# The thickness window of broadband interferometry

A reflectance spectrum taken at normal incidence between the vacuum wavelengths $\lambda_1<\lambda_2$, at a uniform step $\Delta\lambda$, has two thickness scales. The width of the band sets the resolution $\delta d$, the scale on which two thicknesses become separable. The step sets the sampling limit $d_N$, below which every part of the band is sampled more than twice per fringe. For a transparent film,

$$
\delta d=\frac{1}{2\bar n_g\,(1/\lambda_1-1/\lambda_2)},\qquad d_N=\frac{\lambda_1^2}{4\,n_g(\lambda_1)\,\Delta\lambda}. \tag{1}
$$

The resolution contains the group index averaged over wavenumber, $\bar n_g$, and the sampling limit contains the group index at the shortest wavelength. Route A derives both scales from the Fourier transform of the spectrum. Route B derives them by counting interference orders and zero crossings, with no transform.

## The signal common to both routes

### Reflectance of the stack

The oxide stack is modelled as plane, parallel, transparent layers that share one real refractive index $n(\lambda)$. Its inner interfaces then do not reflect, and it acts as a single film of total thickness $d$. The film lies between vacuum and a semi-infinite substrate of real index $n_s\neq n$. The light is coherent over the round trips in the film, and $d$ is constant during one spectrum.

The Fresnel amplitude coefficients of the top and bottom surfaces are $r_1=(1-n)/(1+n)$ and $r_2=(n-n_s)/(n+n_s)$. One round trip adds the phase $\varphi=4\pi nd/\lambda$. Summing the multiple reflections as a geometric series gives the Airy formula

$$
r=\frac{r_1+r_2e^{i\varphi}}{1+r_1r_2e^{i\varphi}}. \tag{2}
$$

With $\rho=r_1r_2$ and $C=(1-r_1^2)(1-r_2^2)$, the reflectance $R=|r|^2$ obeys $1-R=C/(1+\rho^2+2\rho\cos\varphi)$. Since $|\rho|<1$, the denominator can be expanded:

$$
\frac{1}{1+\rho^2+2\rho\cos\varphi}=\frac{1}{1-\rho^2}\Big[1+2\sum_{k=1}^{\infty}(-\rho)^k\cos k\varphi\Big].
$$

The reflectance is therefore

$$
R=R_0+R_1\left[\cos\varphi-\rho\cos2\varphi+\rho^2\cos3\varphi-\dots\right], \tag{3}
$$

where $R_0=1-C/(1-\rho^2)$ and $R_1=2\rho C/(1-\rho^2)$. Neither coefficient depends on $d$, so the normalised signal $(R-R_0)/R_1$ can be formed without knowing the thickness. Both routes take its first term as their signal:

$$
y=\cos(2\pi d\,u+\psi),\qquad u=\frac{2n(\lambda)}{\lambda}. \tag{4}
$$

The constant offset $\psi$ is zero for the film just described. It is left free so that the criteria below do not depend on knowing it.

Two thicknesses enter one spectrum when the light spot covers two terraces of the stack etched to different depths. We take their reflected intensities to add. The signal is then a sum of two terms of the form (4), with thicknesses $d_a$ and $d_b=d_a+s$.

### Group index

The group index is $n_g=n-\lambda\,dn/d\lambda$. Differentiating $u$ gives

$$
\frac{du}{d\lambda}=\frac{2}{\lambda}\frac{dn}{d\lambda}-\frac{2n}{\lambda^2}=-\frac{2n_g}{\lambda^2}. \tag{5}
$$

The phase of a fringe thus depends on $n$, while its rate of change along the spectrum depends on $n_g$. We take $n(\lambda)$ to be smooth, $n_g$ to be positive, and $n_g/\lambda^2$ to decrease across the band. The average of $n_g$ over the wavenumber $1/\lambda$ is

$$
\bar n_g=\frac{1}{1/\lambda_1-1/\lambda_2}\int_{\lambda_1}^{\lambda_2}\frac{n_g}{\lambda^2}\,d\lambda=\frac{n(\lambda_1)/\lambda_1-n(\lambda_2)/\lambda_2}{1/\lambda_1-1/\lambda_2}. \tag{6}
$$

The detector supplies noise-free point samples at $\lambda^{(j)}=\lambda_1+j\,\Delta\lambda$ for $j=0,\dots,M$, with $M=(\lambda_2-\lambda_1)/\Delta\lambda$.

## Route A: Fourier transform of the spectrum

### The peak of one thickness

On the $u$ axis the signal (4) is a sinusoid whose frequency is the thickness. The band runs from $u_2=u(\lambda_2)$ up to $u_1=u(\lambda_1)$, with width $U=u_1-u_2$ and centre $u_c=(u_1+u_2)/2$. For a trial thickness $z$, define

$$
S(z)=\frac1U\int_{u_2}^{u_1}y(u)\,e^{-2\pi izu}\,du. \tag{7}
$$

Write the cosine as two exponentials, and substitute $u=u_c+v$ in each integral. With the convention $\operatorname{sinc}x=\sin(\pi x)/(\pi x)$, each integral has the form

$$
K(x)=\frac{e^{-2\pi ixu_c}}{U}\int_{-U/2}^{U/2}e^{-2\pi ixv}\,dv=e^{-2\pi ixu_c}\operatorname{sinc}(xU),
$$

and the transform is

$$
S(z)=\tfrac12e^{i\psi}K(z-d)+\tfrac12e^{-i\psi}K(z+d). \tag{8}
$$

The first term is a peak of height $1/2$ at $z=d$. The second is its mirror image at $z=-d$. At positive $z$, the mirror term relative to the peak height is at most $1/[\pi U(z+d)]$. We take $dU\gg1$ and drop it when discussing resolution.

### Two thicknesses

The peak first falls to zero at $|z-d|=1/U$. We adopt the Rayleigh criterion: two thicknesses are just separated when the peak of one lies on the first zero of the other. Equation (6) gives $U=2\bar n_g(1/\lambda_1-1/\lambda_2)$, so

$$
\delta d=\frac1U=\frac{1}{2\bar n_g\,(1/\lambda_1-1/\lambda_2)}. \tag{9}
$$

The two peaks add as complex amplitudes. For equal weights, with power normalised to that of a single peak, their sum has the power

$$
W(z)=\left|\operatorname{sinc}[(z-d_a)U]+e^{i\chi}\operatorname{sinc}[(z-d_b)U]\right|^2,
$$

where $\chi=2\pi su_c+\psi_b-\psi_a$ is the phase difference of the two fringes at the band centre. At $s=\delta d$, the power is 1 at each true thickness. Midway between them both sinc factors equal $2/\pi$, and

$$
W_{\rm mid}=\frac{8}{\pi^2}\,(1+\cos\chi). \tag{10}
$$

The midpoint power ranges from zero for opposite phases to 1.62 for equal phases. Its average over $\chi$ is 0.811. At $s=\delta d$, whether the power is lower at the midpoint than at the true thicknesses therefore depends on $\chi$, and this is the sense in which (9) is a scale and not a sharp threshold. At $s=2\,\delta d$ both sinc factors vanish at the midpoint, and the two peaks are divided by a zero for every $\chi$.

### Sampling

Introduce a continuous pixel coordinate $t$ through $\lambda=\lambda_1+t\,\Delta\lambda$. By (5), $u$ falls at the rate

$$
h(t)=-\frac{du}{dt}=\frac{2n_g\,\Delta\lambda}{\lambda^2} \tag{11}
$$

per pixel. The sampled version of (7) is the trapezoidal sum $S_s(z)=\sum_j' f(j)$, where $f=(h/U)\,y\,e^{-2\pi izu}$ and the prime gives the two end points half weight. For a continuously differentiable $f$, the Poisson summation formula gives

$$
S_s(z)=\sum_{m=-\infty}^{\infty}\int_0^M f(t)\,e^{-2\pi imt}\,dt, \tag{12}
$$

with the terms $m$ and $-m$ summed together. The term $m=0$ is the continuous transform (7). The terms with $m\neq0$ are created by sampling.

Splitting the cosine again, each integral in (12) contains an exponential with the phase

$$
\Phi(t)=2\pi\left[(\pm d-z)\,u(t)-mt\right]\pm\psi .
$$

By the principle of stationary phase, the integral builds up where $d\Phi/dt=2\pi[(z\mp d)h-m]$ vanishes, that is, at

$$
z=\pm d+\frac{m}{h(t)}. \tag{13}
$$

For $m=0$ these are the peak and its mirror image. We call a solution with $m\neq0$ an alias.

Let $h_{\max}$ be the largest value of $h$ in the band, and suppose $d<1/(2h_{\max})$. Every alias with $m\le-1$ then lies at negative $z$. Every alias with $m\ge1$ lies at or above $1/h_{\max}-d$, which exceeds $1/(2h_{\max})$. The range $0<z<1/(2h_{\max})$ thus contains the true peak and no alias.

As $d$ grows, the true peak moves up and the lowest alias moves down. They meet when $d=1/h_{\max}-d$. Because $n_g/\lambda^2$ decreases with wavelength, $h$ is largest at $\lambda_1$, and the meeting point is

$$
d_N=\frac{1}{2h_{\max}}=\frac{\lambda_1^2}{4\,n_g(\lambda_1)\,\Delta\lambda}. \tag{14}
$$

Equations (9) and (14) are the two parts of (1).

### The shape of the alias

If the samples were uniform in $u$, with $u^{(j)}=u_1-jh$, a film of thickness $1/h-d$ and offset $-\psi-2\pi u_1/h$ would give the same sample values as (4). The alias would be a full-height copy of the peak.

With a uniform wavelength step, $h$ varies along the band, and each wavelength places its alias at a different $z=1/h-d$. At the stationary point of this alias, $d^2\Phi/dt^2=2\pi h'/h$, where $h'=dh/dt$. For a stationary point inside the band, the leading stationary-phase term is the amplitude $h/(2U)$ times $\sqrt{2\pi/|d^2\Phi/dt^2|}$. Relative to the true peak, the alias has the height

$$
\eta\approx\frac hU\sqrt{\frac{h}{|h'|}}. \tag{15}
$$

On this grid, $d_N$ marks the thickness at which a spread-out alias begins to overlap the true peak. The term $m=0$ still places the true peak at $z=d$.

## Route B: counting orders and zero crossings

### Fringes in the band

The interference order at wavelength $\lambda$ is the round-trip optical path in wavelengths, $p=2nd/\lambda$, and the signal is $\cos(2\pi p+\psi)$. One fringe passes each time $p$ changes by 1. From the definition of the group index,

$$
\frac{dp}{d\lambda}=-\frac{2n_gd}{\lambda^2}, \tag{16}
$$

so the order falls steadily with wavelength, and the local fringe period is $\lambda^2/(2n_gd)$. Integrating (16) with (6) gives the number of fringes in the band:

$$
P(d)=p(\lambda_1)-p(\lambda_2)=2\bar n_g\,d\left(\frac1{\lambda_1}-\frac1{\lambda_2}\right). \tag{17}
$$

### The beat of two thicknesses

Two terraces of equal weight have the orders $p_a$ and $p_b$. The sum-to-product identity turns their signal into

$$
y_a+y_b=2\cos(\pi q)\,\cos\!\Big[\pi(p_a+p_b)+\frac{\psi_a+\psi_b}{2}\Big], \tag{18}
$$

where $q=p_b-p_a+(\psi_b-\psi_a)/(2\pi)$. The last factor is the fringe pattern of one film of the mean thickness. The factor $2\cos(\pi q)$ is an envelope, which vanishes wherever $q$ is a half-integer, meaning an integer plus $1/2$.

A single thickness has a constant envelope, so a null of the envelope shows that a second thickness is present. We call the pair separated when the band contains such a null whatever the offsets $\psi_a$ and $\psi_b$ are.

The order is proportional to thickness, so $p_b-p_a$ is the order of a film of thickness $s$. Across the band, $q$ therefore sweeps a closed interval of length $P(s)$, and the offsets slide this interval without changing its length. An interval of length 1 or more contains a half-integer wherever it lies. A shorter interval can be placed between two neighbouring half-integers and then contains none.

A null is thus guaranteed if and only if $P(s)\ge1$. The smallest such separation follows from (17):

$$
P(\delta d)=1\quad\Longrightarrow\quad\delta d=\frac{1}{2\bar n_g\,(1/\lambda_1-1/\lambda_2)}. \tag{19}
$$

In words, the thicker terrace must show one more fringe across the band than the thinner one. Equation (17) can now be written $P(d)=d/\delta d$.

### Counting on the pixel grid

Return to a single thickness. Its signal crosses zero each time $p$ changes by $1/2$. We take no sample to fall on a zero. The number of crossings in the band then differs from $2P$ by less than 1.

The data show a crossing through a change of sign between neighbouring pixels. An interval that holds one crossing gives a sign change. An interval that holds two gives none, and both are lost. The order changes across interval $j$ by

$$
\Delta p_j=2d\int_{\lambda^{(j)}}^{\lambda^{(j+1)}}\frac{n_g}{\lambda^2}\,d\lambda .
$$

If every $\Delta p_j$ is below $1/2$, no interval can hold two crossings. The number $Z$ of sign changes then equals the number of crossings, and it gives a thickness estimate with a bounded error:

$$
\hat d=\frac{Z\,\delta d}{2},\qquad|\hat d-d|<\frac{\delta d}{2}. \tag{20}
$$

If some $\Delta p_j$ exceeds $1/2$, there is an offset $\psi$ that puts two crossings into that interval, and the count fails. The boundary between these cases is $\max_j\Delta p_j=1/2$.

The integrand decreases with wavelength, so the first interval has the largest change of order. Let $\tilde n_g$ be the average (6) taken over that interval alone. Then $\Delta p_0=2d\,\tilde n_g\,\Delta\lambda/[\lambda_1(\lambda_1+\Delta\lambda)]$, and setting this to $1/2$ gives the counting limit

$$
d_c=\frac{\lambda_1(\lambda_1+\Delta\lambda)}{4\,\tilde n_g\,\Delta\lambda}. \tag{21}
$$

The integral over the first interval lies between $\Delta\lambda$ times the values of its integrand at the two ends. Hence

$$
\frac{\lambda_1^2}{4\,n_g(\lambda_1)\,\Delta\lambda}<d_c<\frac{(\lambda_1+\Delta\lambda)^2}{4\,n_g(\lambda_1+\Delta\lambda)\,\Delta\lambda}. \tag{22}
$$

The lower bound is the $d_N$ of (1), and the ratio of the two bounds tends to 1 as $\Delta\lambda\to0$. Every film thinner than $d_N$ is therefore counted correctly. At $d=d_N$ the local fringe period at $\lambda_1$ is $2\,\Delta\lambda$, or two pixels. Equations (19) and (22) complete the second derivation of (1).

### The count beyond the limit

Take $d_c<d<2d_c$. The first $J$ intervals then have $1/2<\Delta p_j<1$, and each of them holds one or two crossings. If they hold $L$ crossings in all, $L-J$ of them hold two, and the count loses $2(L-J)$.

Let $P_J=p(\lambda_1)-p(\lambda^{(J)})$ be the number of fringes in this undersampled part. Then $L$ differs from $2P_J$ by less than 1, and the number of crossings in the rest of the band differs from $2(P-P_J)$ by less than 1. The count $Z$ is consequently within 2 of $2P-2(2P_J-J)$, and

$$
\hat d\approx d-(2P_J-J)\,\delta d, \tag{23}
$$

with an error smaller than $\delta d$. Since $2P_J>J$, the correction is negative: lost crossings make the film read too thin.

## What each route assumes

### Shared premises

Both routes use normal incidence, a transparent film of known index, a constant offset, the first term of (3), and noise-free point samples. Both need $n_g>0$, which makes the phase monotonic in wavelength. Both place the sampling limit at $\lambda_1$ because the step is uniform and $n_g/\lambda^2$ decreases. Without that last premise, the limit is the smallest value of $\lambda^2/(4n_g\Delta\lambda)$ in the band.

The terms dropped from (3) obey the same limit at their own frequencies. Harmonic $k$ has the phase of a film of thickness $kd$ and the relative amplitude $|\rho|^{k-1}$. It becomes undersampled at $\lambda_1$ when $d$ exceeds $d_N/k$.

Point sampling can be replaced by a uniform average over one pixel width. With the phase taken as linear across the pixel, the average multiplies the fringe by $\operatorname{sinc}(dh)$. This factor is positive for $dh<1$ and equals $2/\pi$ at $dh=1/2$. Inside the window it lowers the contrast and leaves the signs of the samples unchanged.

### Premises of Route A

Route A needs $n(\lambda)$ at every pixel to build the $u$ axis. It needs $dU\gg1$ to drop the mirror term, and it takes the Rayleigh criterion as the definition of separation. It locates aliases by stationary phase, so the step enters through the derivative (11). The transform is linear, so the alias positions (13) hold for each component of a signal with any number of thicknesses.

The route also gives equal weight to equal intervals of $u$. Inserting the taper $\cos^2[\pi(u-u_c)/U]$ into (7) replaces $\operatorname{sinc}(xU)$ by

$$
\tfrac12\operatorname{sinc}(xU)+\tfrac14\operatorname{sinc}(xU-1)+\tfrac14\operatorname{sinc}(xU+1)=\frac{\operatorname{sinc}(xU)}{2\,(1-x^2U^2)} .
$$

The first zero moves to $x=2/U$, and the Rayleigh separation doubles. The numerical factor in (9) thus belongs to the untapered band.

### Premises of Route B

Route B defines separation by a guaranteed null of the envelope. It needs many fringes in the band, $P\gg1$, so that the fringes trace out that envelope. A true null requires equal weights. For positive weights $c_a$ and $c_b$, the squared envelope is $c_a^2+c_b^2+2c_ac_b\cos2\pi q$. Its minima lie at the same half-integer values of $q$, so (19) also guarantees a minimum for unequal weights.

The sampling argument of Route B is made for one thickness at a time. It needs the baseline $R_0$ to be removed, but multiplying the signal by any positive function of wavelength leaves the count unchanged. Its two limits use the index at three wavelengths: $\lambda_1$, $\lambda_1+\Delta\lambda$ and $\lambda_2$. It keeps the finite step, which accounts for the difference between $d_c$ and $d_N$.

### Why the criteria agree

Both resolution criteria require the phase difference of the two fringes to change by $2\pi$ across the band. At $s=\delta d$ and $\chi=\pi$, the envelope null lies at $u_c$, and (10) gives a zero between the peaks. At $\chi=0$, the nulls lie at the two band edges, and (10) gives its largest value. Both sampling criteria require the phase to advance by less than $\pi$ per pixel.

## Worked example: a low-index oxide stack

A carbon-free low-index oxide stack is monitored from 220 to 900 nm with a step of 0.8 nm, which gives 851 samples. The model oxide has the index $n=A+B/\lambda^2$, with assumed values $A$ = 1.40 and $B$ = 3000 nm². The substrate has an assumed constant real index of 3.5. All results below belong to this model.

The group index is $n_g=A+3B/\lambda^2$. With $A$ and $B$ positive, it is positive and $n_g/\lambda^2$ decreases, as both routes require.

| Quantity | At 220 nm | At 900 nm |
|---|---|---|
| Index $n$ | 1.462 | 1.404 |
| Group index $n_g$ | 1.586 | 1.411 |
| Local limit $\lambda^2/(4n_g\Delta\lambda)$, nm | 9540 | 1.79 × 10⁵ |

**The window.** Equation (6) gives $\bar n_g$ = 1.481, and (1) gives $\delta d$ = 98.3 nm and $d_N$ = 9537 nm. The counting limit (21) is 9576 nm, which is 0.41 % higher. Using $n$ in place of $n_g$ in (14) would overstate $d_N$ by 8.5 %. The second harmonic has a relative amplitude of 0.077 at $\lambda_1$ and becomes undersampled above 4768 nm.

**Use of the pixels.** The range up to $d_N$ contains $d_N/\delta d=U/(2h_{\max})$ = 97 resolution intervals. Since $U=\int_0^Mh\,dt\le Mh_{\max}$, this ratio cannot exceed $M/2$ = 425. The same number of samples spaced uniformly in $u$ would reach that bound.

**Two terraces.** With zero offsets and $s=\delta d$, the phase difference is $\chi=2\pi u_c/U$ = 5.07 rad. Equation (10) gives a midpoint power of 1.09, above the value 1 at the true thicknesses. A step height of $2\,\delta d$ = 197 nm gives a zero between the peaks.

**A film inside the window.** A thickness of 5000 nm puts 50.9 fringes in the band. The samples of (4) with $\psi=0$ change sign 102 times. Equation (20) gives 5014 nm, within its error bound of 49.2 nm.

**A film beyond the window.** For a thickness of 15000 nm, the first 63 intervals are undersampled, up to a wavelength of 270.4 nm. The signal crosses zero 305 times, but the samples change sign 273 times. The count reads 13420 nm, and (23) predicts 13430 nm; the two agree to within $\delta d$.

The count bends away from the line $\hat d=d$ only beyond $d_N$ = 9537 nm, and it does so gradually, because the undersampled part of the band grows from $\lambda_1$ as the film thickens. The plot shows $\hat d=Z\,\delta d/2$ against the true thickness for the model oxide, with $\psi=0$ and the band from 220 to 900 nm sampled in steps of 0.8 nm. Below $d_N$ the reading stays within $\delta d/2$ of the true thickness, while well above it the lost crossings make the film read too thin.

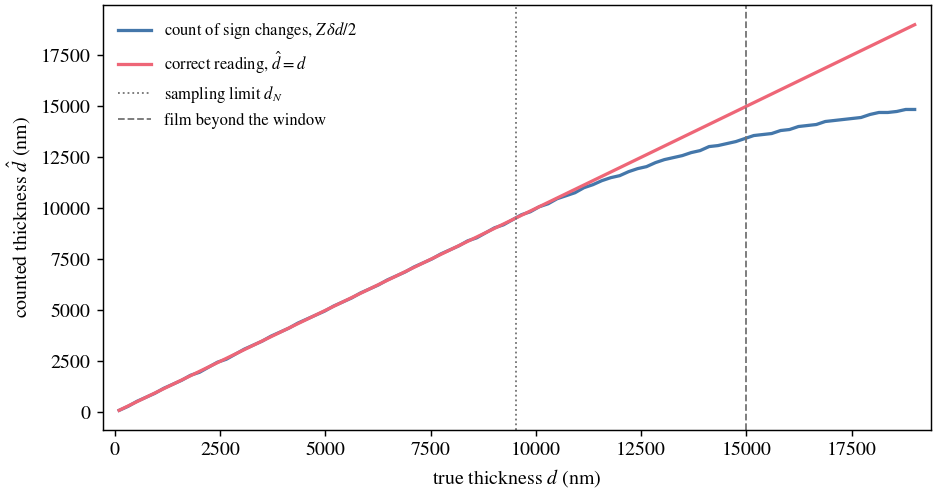

In the transform of this film, the alias extends down to $2d_N-d$ = 4074 nm. At $z=d$, (15) gives it a relative height of 0.041. Summing the mirror exponential directly over the pixels gives 0.043. Discarding the undersampled intervals restores a correct count, at the cost of widening $\delta d$ to 133 nm.

**Approach to the end point.** A film thinner than $\delta d$ shows less than one fringe in the band. Its peak also lies closer than the Rayleigh separation to $z=0$, where any constant left in the signal appears. This sets the lower edge of the window $\delta d\le d<d_N$. At an assumed constant etch rate of 5 nm/s, the model stack leaves the window through that edge 19.7 s before it clears.